\section*{Zero-field spin decay in a frozen Overhauser field}

An electron spin in a quantum dot precesses about the combined hyperfine field of the nuclei, the Overhauser field. If this field is constant during each run of an experiment and is drawn anew for each run from an isotropic Gaussian distribution, the spin averaged over runs falls to a minimum and then recovers to one third of its initial value. The time scale is set by the width of the distribution, which follows from the hyperfine couplings and the size of the dot.

\subsection*{Conventions and premises}

Spin operators are dimensionless. The electron spin is $\mathbf s=\boldsymbol\tau/2$, where $\tau_x,\tau_y,\tau_z$ are the Pauli matrices, and $[s_a,s_b]=i\sum_c\epsilon_{abc}s_c$. The indices $a,b,c$ run over $x,y,z$. The Overhauser field is expressed by its precession vector $\boldsymbol\Omega$, an angular frequency, with magnitude $\omega$ and direction $\mathbf n$. The expectation value of $\mathbf s$ in a run with given $\boldsymbol\Omega$ is $\mathbf S_{\boldsymbol\Omega}(t)$. An overbar denotes the average over runs, and the mean spin is $\mathbf S(t)=\overline{\mathbf S_{\boldsymbol\Omega}(t)}$. Times satisfy $t\ge0$.

The decay law rests on three premises.

\begin{itemize}
\item[(P1)] The electron occupies a single orbital state, no magnetic field is applied, and the spin Hamiltonian is
\begin{equation}\label{eq:H}
H=\hbar\,\boldsymbol\Omega\cdot\mathbf s .
\end{equation}
\item[(P2)] The vector $\boldsymbol\Omega$ is classical and is constant during a run. Every run starts from the same electron state, with spin $\mathbf S(0)$, whatever the value of $\boldsymbol\Omega$.
\item[(P3)] Over the runs, the three components of $\boldsymbol\Omega$ are independent Gaussian variables with zero mean and standard deviation $\sigma>0$ each. Their joint density is
\begin{equation}\label{eq:p}
p(\boldsymbol\Omega)=\frac{1}{(2\pi\sigma^2)^{3/2}}\exp\left(-\frac{\omega^2}{2\sigma^2}\right).
\end{equation}
\end{itemize}

Thus $\sigma$ is the width of one component, and the root-mean-square magnitude of $\boldsymbol\Omega$ is $\sqrt3\,\sigma$.

Three further premises define the nuclear bath from which $\sigma$ is calculated.

\begin{itemize}
\item[(D1)] The nuclei $k$, at positions $\mathbf r_k$, have spin operators $\mathbf I_k$ with a common quantum number $I\ge1/2$. The whole Hamiltonian of electron spin and nuclei is the isotropic contact coupling
\begin{equation}\label{eq:hf}
H_{\rm hf}=\sum_k A_k\,\mathbf s\cdot\mathbf I_k=\hbar\,\hat{\boldsymbol\Omega}\cdot\mathbf s,
\qquad
\hat{\boldsymbol\Omega}=\frac1\hbar\sum_k A_k\mathbf I_k .
\end{equation}
Here $A_k=Av_0|\psi(\mathbf r_k)|^2$, where $A$ is a coupling energy, $v_0$ is the volume per lattice site and $\psi$ is the electron envelope function, normalised to $\int|\psi|^2d^3r=1$.
\item[(D2)] At $t=0$ the nuclei are in the maximally mixed state, in which all nuclear basis states have equal weight, and are uncorrelated with the electron. Angle brackets denote expectation values in this initial state.
\item[(D3)] Each lattice site carries a nuclear spin with probability $f$, independently of the others. The average over these placements is written $\mathrm E[\cdot]$. Sums over all sites are replaced by integrals $v_0^{-1}\int d^3r$, and the envelope is Gaussian:
\begin{equation}\label{eq:psi}
|\psi|^2=\frac1V\exp\left(-\frac{x^2}{\ell_x^2}-\frac{y^2}{\ell_y^2}-\frac{z^2}{\ell_z^2}\right),
\qquad V=\pi^{3/2}\ell_x\ell_y\ell_z .
\end{equation}
\end{itemize}

The placement of the nuclei is fixed in a given dot; it is their spin state that differs between runs. The following abbreviations are used:
\begin{equation}\label{eq:abbr}
d=2I+1,\qquad q=\frac{I(I+1)}{3}=\frac{d^2-1}{12},\qquad
M_m=\sum_kA_k^m,\qquad \eta=\frac{M_4}{M_2^2}.
\end{equation}

\subsection*{Statement}

\paragraph{Result 1: the decay law.} Under (P1)--(P3), for every initial electron state,
\begin{equation}\label{eq:main}
\mathbf S(t)=G(\sigma t)\,\mathbf S(0),\qquad
G(\xi)=\frac13+\frac23\,(1-\xi^2)\,e^{-\xi^2/2}.
\end{equation}
The factor $G$ falls from $1$, passes through $1/3$ at $t=1/\sigma$, and has a single minimum,
\begin{equation}\label{eq:min}
t_{\min}=\frac{\sqrt3}{\sigma},\qquad
G_{\min}=\frac13-\frac43\,e^{-3/2}=0.0358.
\end{equation}
It then rises towards the plateau $1/3$, which it approaches from below as $t\to\infty$.

\paragraph{Result 2: the width.} Under (D1) and (D2), the operator $\hat{\boldsymbol\Omega}$ has zero mean and
\begin{equation}\label{eq:var}
\langle\hat\Omega_a\hat\Omega_b\rangle=\sigma^2\delta_{ab},\qquad
\sigma^2=\frac{qM_2}{\hbar^2}.
\end{equation}
With (D3) added, the average of this variance over placements is $\sigma_0^2=\mathrm E[\sigma^2]$, where
\begin{equation}\label{eq:sig0}
\sigma_0=\frac{|A|}{\hbar}\sqrt{\frac{fI(I+1)}{3N}},\qquad
N=\frac{1}{v_0\int|\psi|^4d^3r}=\frac{(2\pi)^{3/2}\ell_x\ell_y\ell_z}{v_0}.
\end{equation}
The number $N$ is the effective number of lattice sites in the dot, and $fN$ is the effective number of nuclear spins. The relative standard deviation of $\sigma^2$ between placements is $\sqrt{(1-f)\eta_0}$, with
\begin{equation}\label{eq:eta0}
\eta_0=\frac{\mathrm E[M_4]}{\mathrm E[M_2]^2}=\frac{2^{3/2}}{fN}.
\end{equation}

\paragraph{Result 3: the Gaussian, classical and frozen limit.} Under (D1) and (D2), the single parameter $\eta$ controls three differences between the operator $\hat{\boldsymbol\Omega}$ and the vector of (P2) and (P3). The excess kurtosis of a component, which is its fourth cumulant divided by $\sigma^4$, is
\begin{equation}\label{eq:kurt}
\gamma=-\frac65\,\frac{d^2+1}{d^2-1}\,\eta .
\end{equation}
With the operator norm $\|X\|=(\operatorname{Tr}X^\dagger X/\operatorname{Tr}1)^{1/2}$, the traces being taken over electron and nuclei, the relative size of the commutator of two components is
\begin{equation}\label{eq:comm}
C=\frac{\|[\hat\Omega_x,\hat\Omega_y]\|}{\sigma^2}=\sqrt{\frac{\eta}{q}} .
\end{equation}
The relative root-mean-square drift of the field under $H_{\rm hf}$, in the Heisenberg picture, obeys
\begin{equation}\label{eq:drift}
\Delta(t)=\left[\frac{\langle|\hat{\boldsymbol\Omega}(t)-\hat{\boldsymbol\Omega}(0)|^2\rangle}{3\sigma^2}\right]^{1/2}
\le\sigma t\,\sqrt{\frac{\eta}{2q}} .
\end{equation}
As $\eta\to0$ at fixed $I$ and $\sigma t$, all three quantities vanish, and the distribution of each component of $\hat{\boldsymbol\Omega}/\sigma$ tends to the Gaussian of unit variance.

\subsection*{Proof of Result 1}

\paragraph{Step 1: precession in one run.} The Heisenberg equation for the Hamiltonian \eqref{eq:H} is
\begin{equation}\label{eq:heis}
\frac{ds_a}{dt}=\frac i\hbar[H,s_a]=i\sum_b\Omega_b[s_b,s_a]
=\sum_{b,c}\epsilon_{abc}\Omega_bs_c=(\boldsymbol\Omega\times\mathbf s)_a .
\end{equation}
By (P2), $\boldsymbol\Omega$ is a constant classical vector and can be taken out of the expectation value, so that
\begin{equation}\label{eq:bloch}
\frac{d\mathbf S_{\boldsymbol\Omega}}{dt}=\omega\,\mathbf n\times\mathbf S_{\boldsymbol\Omega}.
\end{equation}
The case $\omega=0$, in which $\mathbf n$ is undefined, has probability zero. For $\omega>0$, split the initial spin into the part $\mathbf S_\parallel=\mathbf n\,[\mathbf n\cdot\mathbf S(0)]$ along the field and the remainder $\mathbf S_\perp=\mathbf S(0)-\mathbf S_\parallel$. The solution is
\begin{equation}\label{eq:rot}
\mathbf S_{\boldsymbol\Omega}(t)=\mathbf S_\parallel+\mathbf S_\perp\cos\omega t+\mathbf n\times\mathbf S(0)\,\sin\omega t .
\end{equation}
To verify it, note that $\mathbf n\times\mathbf S_\parallel=0$, that $\mathbf n\times\mathbf S_\perp=\mathbf n\times\mathbf S(0)$, and that $\mathbf n\times[\mathbf n\times\mathbf S(0)]=-\mathbf S_\perp$. Both sides of \eqref{eq:bloch} then equal $\omega[\mathbf n\times\mathbf S(0)\cos\omega t-\mathbf S_\perp\sin\omega t]$. Expression \eqref{eq:rot} also reduces to $\mathbf S(0)$ at $t=0$, and a linear differential equation with constant coefficients has a unique solution for given initial data.

Equation \eqref{eq:rot} is a rotation about $\mathbf n$ through the angle $\omega t$. The length of the spin is therefore conserved in each run, and the decay of $\mathbf S(t)$ arises from averaging different rotations.

\paragraph{Step 2: average over directions.} In spherical coordinates the volume element is $\omega^2d\omega\,do$, with $do$ the element of solid angle. The density \eqref{eq:p} does not depend on $\mathbf n$, so the probability factorises:
\begin{equation}\label{eq:maxwell}
p(\boldsymbol\Omega)\,d^3\Omega=W(\omega)\,d\omega\,\frac{do}{4\pi},\qquad
W(\omega)=\sqrt{\frac2\pi}\,\frac{\omega^2}{\sigma^3}\,e^{-\omega^2/2\sigma^2}.
\end{equation}
The direction is thus uniform on the sphere and independent of the magnitude, and the two averages can be taken in turn.

The uniform distribution is unchanged when any one component of $\mathbf n$ is reversed. Hence $\overline{n_a}=0$, and $\overline{n_an_b}=0$ for $a\ne b$. It is also unchanged when the axes are permuted, so the three averages $\overline{n_a^2}$ are equal; they add up to $1$ because $\mathbf n$ is a unit vector. Therefore $\overline{n_an_b}=\delta_{ab}/3$, and
\begin{equation}\label{eq:ang}
\overline{\mathbf S_\parallel}=\frac13\,\mathbf S(0),\qquad
\overline{\mathbf S_\perp}=\frac23\,\mathbf S(0),\qquad
\overline{\mathbf n\times\mathbf S(0)}=0 .
\end{equation}
Inserting these averages in \eqref{eq:rot} gives
\begin{equation}\label{eq:iso}
\mathbf S(t)=\left(\frac13+\frac23\,\overline{\cos\omega t}\right)\mathbf S(0).
\end{equation}
The mean spin stays on the axis of $\mathbf S(0)$, and the factor that multiplies it is the same for every initial direction.

\paragraph{Step 3: average over magnitudes.} Put $u=\omega/\sigma$ and $\xi=\sigma t$. From \eqref{eq:maxwell},
\begin{equation}\label{eq:cosavg}
\overline{\cos\omega t}=\sqrt{\frac2\pi}\int_0^\infty u^2e^{-u^2/2}\cos(u\xi)\,du=-K''(\xi),
\end{equation}
where
\begin{equation}\label{eq:K}
K(\xi)=\sqrt{\frac2\pi}\int_0^\infty e^{-u^2/2}\cos(u\xi)\,du .
\end{equation}
Differentiation under the integral sign is allowed, because the first two derivatives of the integrand are bounded, for all $\xi$, by the integrable functions $ue^{-u^2/2}$ and $u^2e^{-u^2/2}$. To find $K$, differentiate once and integrate by parts, using $-ue^{-u^2/2}=d(e^{-u^2/2})/du$:
\begin{equation}\label{eq:Kode}
K'(\xi)=\sqrt{\frac2\pi}\,\Big[e^{-u^2/2}\sin(u\xi)\Big]_0^\infty
-\xi\sqrt{\frac2\pi}\int_0^\infty e^{-u^2/2}\cos(u\xi)\,du=-\xi K(\xi).
\end{equation}
The boundary term vanishes at both ends. The Gaussian integral gives $K(0)=1$, so the solution of \eqref{eq:Kode} is $K=e^{-\xi^2/2}$. Its second derivative is $(\xi^2-1)e^{-\xi^2/2}$, and \eqref{eq:cosavg} becomes
\begin{equation}\label{eq:cosres}
\overline{\cos\omega t}=(1-\xi^2)\,e^{-\xi^2/2}.
\end{equation}
Substitution in \eqref{eq:iso} proves \eqref{eq:main}.

\paragraph{Step 4: minimum and plateau.} The derivative of $G$ is
\begin{equation}\label{eq:dG}
G'(\xi)=\frac23\left[-2\xi-\xi(1-\xi^2)\right]e^{-\xi^2/2}
=\frac23\,\xi\,(\xi^2-3)\,e^{-\xi^2/2}.
\end{equation}
It is negative for $0<\xi<\sqrt3$ and positive for $\xi>\sqrt3$. There is therefore a single minimum, at $\xi=\sqrt3$. At that point $1-\xi^2=-2$, which gives \eqref{eq:min}. Since $e^3>16$, the minimum is positive, and the mean spin never reverses.

The difference $G-1/3$ has the sign of $1-\xi^2$. It vanishes at $\xi=1$, is negative at all later times, and tends to zero as $\xi\to\infty$, because the Gaussian factor falls faster than any power of $\xi$ grows. This completes the proof of Result 1.

\subsection*{Consequences of the decay law}

\paragraph{Short times.} Multiplying $1-\xi^2$ by the series $e^{-\xi^2/2}=1-\xi^2/2+\xi^4/8-\dots$ gives
\begin{equation}\label{eq:short}
G(\xi)=1-\xi^2+\frac{5}{12}\,\xi^4+O(\xi^6).
\end{equation}
The decay starts with zero slope. For an initial spin along $z$, the expansion of \eqref{eq:rot} shows that the $z$ component is reduced by the fraction $(\Omega_x^2+\Omega_y^2)t^2/2$ at leading order. Each of the two field components perpendicular to the spin thus supplies half of the term $-\sigma^2t^2$.

\paragraph{Origin of the plateau.} The constant term in \eqref{eq:iso} is the average of $\mathbf S_\parallel$, the part of the spin that is conserved in each run. Step 2 used isotropy and made no use of the form of $W$, so \eqref{eq:iso} holds under (P1) and (P2) for any isotropic probability density. For any such density $\overline{\cos\omega t}\to0$ as $t\to\infty$, by the Riemann--Lebesgue lemma. The value $1/3$ therefore follows from isotropy and the constancy of the field, whereas the position and depth of the minimum were obtained from the Gaussian form.

\paragraph{Return probability.} The density matrix of a spin $1/2$ is $\rho=\frac12+\mathbf S\cdot\boldsymbol\tau$. It is linear in $\mathbf S$, so \eqref{eq:main} gives for the state averaged over runs
\begin{equation}\label{eq:rho}
\rho(t)=G\,\rho(0)+\frac{1-G}{2}\,1 .
\end{equation}
For a pure initial state $\operatorname{Tr}\rho(0)^2=1$, and the probability of finding the electron in that state again is
\begin{equation}\label{eq:ret}
P(t)=\operatorname{Tr}[\rho(0)\rho(t)]=\frac{1+G(\sigma t)}{2}.
\end{equation}
It has its minimum at $t_{\min}$ and tends to $2/3$.

The scaled time $\xi=\sigma t$ is the only variable on which $G$ and $P$ depend, so the curves plotted against it hold for every width $\sigma$. Both start from $1$ with zero slope and fall through their plateau values at $\xi=1$ to their minima, $G=0.0358$ and $P=0.518$, at $\xi=\sqrt3$. They then recover, approaching $1/3$ and $2/3$ from below.

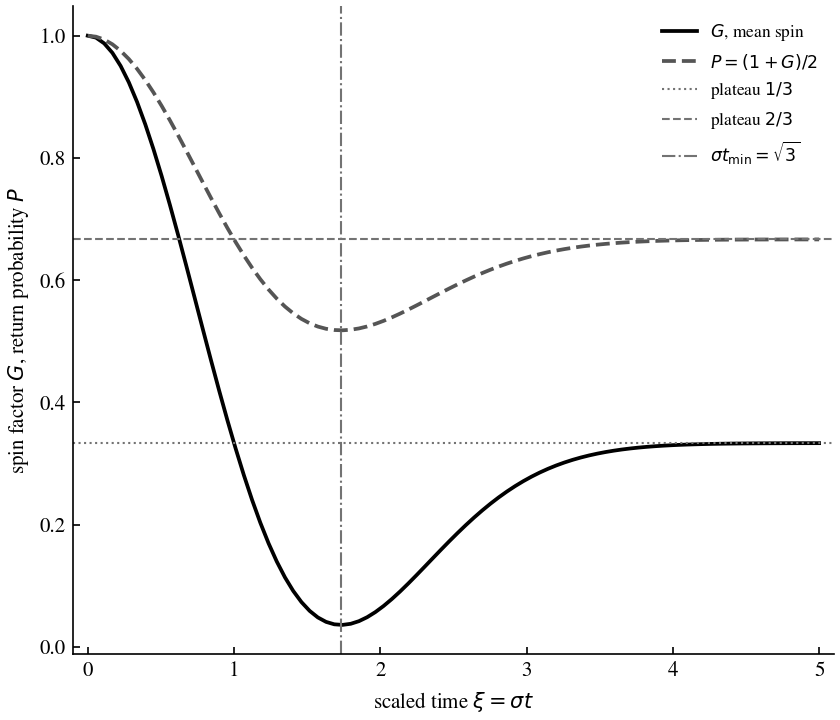

\subsection*{Proof of Result 2}

\paragraph{Step 5: variance for a given placement.} The maximally mixed state of (D2) is a product of the maximally mixed states of the single nuclei, and each of these is invariant under rotations. An invariant vector is zero, so $\langle I_{ka}\rangle=0$. An invariant tensor of second rank is a multiple of $\delta_{ab}$, and the trace of $\langle I_{ka}I_{kb}\rangle$ is $\langle\mathbf I_k^2\rangle=I(I+1)=3q$. For different nuclei the expectation value factorises and vanishes. Together these statements read
\begin{equation}\label{eq:II}
\langle I_{ka}I_{lb}\rangle=q\,\delta_{kl}\,\delta_{ab}.
\end{equation}
With the definition of $\hat{\boldsymbol\Omega}$ in \eqref{eq:hf} it follows that $\langle\hat\Omega_a\rangle=0$ and
\begin{equation}\label{eq:OO}
\langle\hat\Omega_a\hat\Omega_b\rangle=\frac1{\hbar^2}\sum_{k,l}A_kA_l\langle I_{ka}I_{lb}\rangle
=\frac{qM_2}{\hbar^2}\,\delta_{ab},
\end{equation}
which is \eqref{eq:var}. The sign of $A$ does not enter.

\paragraph{Step 6: average over placements.} Label all lattice sites by $j$, and let $c_j$ be $1$ if the site carries a spin and $0$ otherwise. Then $M_m=\sum_jc_jA_j^m$, and $\mathrm E[c_j]=f$. Each Cartesian direction contributes a factor $\ell_a\sqrt{\pi/m}$ to the integral of the $m$th power of \eqref{eq:psi}, so $\int|\psi|^{2m}d^3r=V^{1-m}m^{-3/2}$. By (D3),
\begin{equation}\label{eq:Mm}
\mathrm E[M_m]=\frac{f}{v_0}(Av_0)^m\int|\psi|^{2m}d^3r
=\frac{fA^m}{m^{3/2}}\left(\frac{v_0}{V}\right)^{m-1}.
\end{equation}
The integral for $m=2$ gives $N=2^{3/2}V/v_0$, which is the value stated in \eqref{eq:sig0}. Eliminating $v_0/V=2^{3/2}/N$ yields
\begin{equation}\label{eq:M24}
\mathrm E[M_2]=\frac{fA^2}{N},\qquad \mathrm E[M_4]=\frac{2^{3/2}fA^4}{N^3}.
\end{equation}
The first of these, inserted in \eqref{eq:var}, gives $\sigma_0$. The two together give \eqref{eq:eta0}.

The $c_j$ are independent and each has variance $f(1-f)$. The variance of $M_2$ is therefore $f(1-f)\sum_jA_j^4=(1-f)\,\mathrm E[M_4]$. Dividing by $\mathrm E[M_2]^2$ and taking the square root gives the relative standard deviation $\sqrt{(1-f)\eta_0}$ of $M_2$, and hence of $\sigma^2$. This proves Result 2.

For $\sigma=\sigma_0$, equations \eqref{eq:min} and \eqref{eq:sig0} combine to
\begin{equation}\label{eq:tmin}
t_{\min}=\frac{3\hbar}{|A|}\sqrt{\frac{N}{fI(I+1)}} .
\end{equation}
The time of the minimum grows as the square root of the dot volume and as $f^{-1/2}$, while its depth depends on neither.

\subsection*{Proof of Result 3}

\paragraph{Step 7: distribution of one component.} The state (D2) is invariant under rotations, so it suffices to treat $\hat\Omega_z$. The operators $I_{kz}$ commute, and they take the $d$ values $\mu=-I,\dots,I$ independently and with equal probability. Summing the geometric series for each nucleus gives the characteristic function
\begin{equation}\label{eq:char}
\langle e^{i\hat\Omega_zt}\rangle=\prod_k\chi(u_k),\qquad
\chi(u)=\frac1d\sum_{\mu=-I}^{I}e^{i\mu u}=\frac{\sin(ud/2)}{d\,\sin(u/2)},
\end{equation}
with $u_k=A_kt/\hbar$. Apply the series $\ln[(\sin y)/y]=-y^2/6-y^4/180+O(y^6)$ to numerator and denominator:
\begin{equation}\label{eq:lnchi}
\ln\chi(u)=-\frac{d^2-1}{6}\left(\frac u2\right)^2-\frac{d^4-1}{180}\left(\frac u2\right)^4+O(u^6).
\end{equation}
By \eqref{eq:abbr} and \eqref{eq:var}, $\sum_ku_k^2=\xi^2/q$ and $\sum_ku_k^4=\eta\,\xi^4/q^2$. No term of the last sum exceeds the whole, so $u_k^2\le\sqrt\eta\,\xi^2/q$ for every $k$. For $\eta\to0$ at fixed $\xi$ the expansion \eqref{eq:lnchi} thus applies to every nucleus, and $\sum_ku_k^6\le(\max_ku_k^2)\sum_ku_k^4=O(\eta^{3/2})$. Summing over $k$ and using $q=(d^2-1)/12$ gives
\begin{equation}\label{eq:lnchar}
\ln\langle e^{i\hat\Omega_zt}\rangle=-\frac{\xi^2}{2}-\frac{1}{20}\,\frac{d^2+1}{d^2-1}\,\eta\,\xi^4+O(\eta^{3/2}).
\end{equation}
By the definition of the cumulants, the term of fourth order in $\xi$ equals $\gamma\xi^4/24$, which proves \eqref{eq:kurt}. As $\eta\to0$ the characteristic function tends to $e^{-\xi^2/2}$ at every $\xi$. By L\'evy's continuity theorem, the distribution of $\hat\Omega_z/\sigma$ tends to the Gaussian of unit variance.

\paragraph{Step 8: commutator.} Spin operators of different nuclei commute, and $[I_{kx},I_{ky}]=iI_{kz}$. For operators that act on the nuclei alone, the normalised trace equals the expectation value in the state (D2). With \eqref{eq:II},
\begin{equation}\label{eq:commproof}
[\hat\Omega_x,\hat\Omega_y]=\frac{i}{\hbar^2}\sum_kA_k^2I_{kz},\qquad
\|[\hat\Omega_x,\hat\Omega_y]\|^2=\frac{qM_4}{\hbar^4}=\frac{\eta\,\sigma^4}{q}.
\end{equation}
The last equality uses $M_4=\eta M_2^2$ and $M_2=\hbar^2\sigma^2/q$. This proves \eqref{eq:comm}.

\paragraph{Step 9: drift.} The calculation \eqref{eq:heis}, applied to a nuclear spin and the Hamiltonian \eqref{eq:hf}, gives $d\mathbf I_k/dt=(A_k/\hbar)\,\mathbf s\times\mathbf I_k$. Hence
\begin{equation}\label{eq:dOm}
\frac{d\hat\Omega_z}{dt}=\frac1{\hbar^2}\sum_kA_k^2\,(s_xI_{ky}-s_yI_{kx}).
\end{equation}
In the trace of the square of this operator, \eqref{eq:II} removes the products of different nuclei and the products of different nuclear components. Since $s_x^2=s_y^2=1/4$, each nucleus contributes $A_k^4(q/4+q/4)/\hbar^4$, so
\begin{equation}\label{eq:dOmnorm}
\left\|\frac{d\hat\Omega_z}{dt}\right\|^2=\frac{qM_4}{2\hbar^4}=\frac{\eta\,\sigma^4}{2q}.
\end{equation}
The same holds for the other two components. Unitary evolution leaves the norm unchanged, so \eqref{eq:dOmnorm} is valid at all times. The triangle inequality, applied to the time integral of the derivative, then gives
\begin{equation}\label{eq:tri}
\|\hat\Omega_a(t)-\hat\Omega_a(0)\|\le\sigma^2t\,\sqrt{\frac{\eta}{2q}} .
\end{equation}

It remains to relate this norm to the expectation value in \eqref{eq:drift}, where the electron may be polarised. The Hamiltonian $H_{\rm hf}$ is invariant under joint rotations of all spins, and so is the operator $D=|\hat{\boldsymbol\Omega}(t)-\hat{\boldsymbol\Omega}(0)|^2$. The partial trace of $D$ over the nuclei therefore commutes with all rotations of the electron spin, and by Schur's lemma it is a multiple of the unit matrix. Consequently $\langle D\rangle$ is the same for every electron state. It equals its value for the maximally mixed electron state, which is $\sum_a\|\hat\Omega_a(t)-\hat\Omega_a(0)\|^2$. Bounding each of the three terms by \eqref{eq:tri}, dividing by $3\sigma^2$ and taking the square root proves \eqref{eq:drift}, and with it Result 3.

\subsection*{Numerical illustration: a model germanium dot}

Consider an electron in a model germanium dot that obeys (D1)--(D3), with the spin-carrying sites standing for $^{73}$Ge in material of natural composition. All parameters are assumed, and the results are those of the model. The assumed nuclear spin is $I=4.5$, the assumed fraction of sites with a spin is $f=0.08$, the assumed volume per site is $v_0=0.025$~nm$^3$, and the assumed coupling energy is $|A|=0.002$~meV. The assumed envelope lengths are $\ell_x=\ell_y=20$~nm and $\ell_z=3$~nm.

Equation \eqref{eq:sig0} gives $N=7.56 \times 10^{5}$ effective sites, and thus $fN=6.05 \times 10^{4}$ effective nuclear spins. The width per component is
\begin{equation}\label{eq:signum}
\sigma_0=2.84 \times 10^{6}\ \mathrm{s}^{-1},\qquad
\hbar\sigma_0=1.87 \times 10^{-9}\ \mathrm{eV}.
\end{equation}
From \eqref{eq:eta0}, $\eta_0=4.68 \times 10^{-5}$, so the relative standard deviation of $\sigma^2$ between placements is $0.66$ per cent.

Take $M_2$ and $M_4$ at their averages over placements, so that $\sigma=\sigma_0$ and $\eta=\eta_0$. The excess kurtosis \eqref{eq:kurt} is then $\gamma=-5.7 \times 10^{-5}$, and the relative commutator \eqref{eq:comm} is $C=0.0024$. At $t=t_{\min}$ the upper bound \eqref{eq:drift} on the relative drift of the field is $0.0029$.

Now adopt (P1)--(P3) with this width. The table lists four points of the curve \eqref{eq:main}, with the return probability \eqref{eq:ret}. The half-value point is the root of $G=1/2$. The recovery point is the root of $G=(1-\varepsilon)/3$ beyond the minimum, for the chosen tolerance $\varepsilon=0.01$. Each root is unique, because $G$ is monotonic on either side of the minimum.

\begin{center}
\begin{tabular}{lcccc}
\hline
Point & $\sigma t$ & $t$ (ns) & $G$ & $P$ \\
\hline
Half value & $0.808$ & $285$ & $1/2$ & $3/4$ \\
Crossing of the plateau value & $1$ & $352$ & $1/3$ & $2/3$ \\
Minimum & $\sqrt3$ & $610$ & $0.0358$ & $0.518$ \\
Recovery & $4.00$ & $1410$ & $0.330$ & $0.665$ \\
\hline
\end{tabular}
\end{center}

In the frozen field of this model, the mean spin falls to $3.58$ per cent of its initial value at $t_{\min}=610$~ns. From $1410$~ns onwards it lies within the fraction $\varepsilon$ of the plateau $\mathbf S(0)/3$.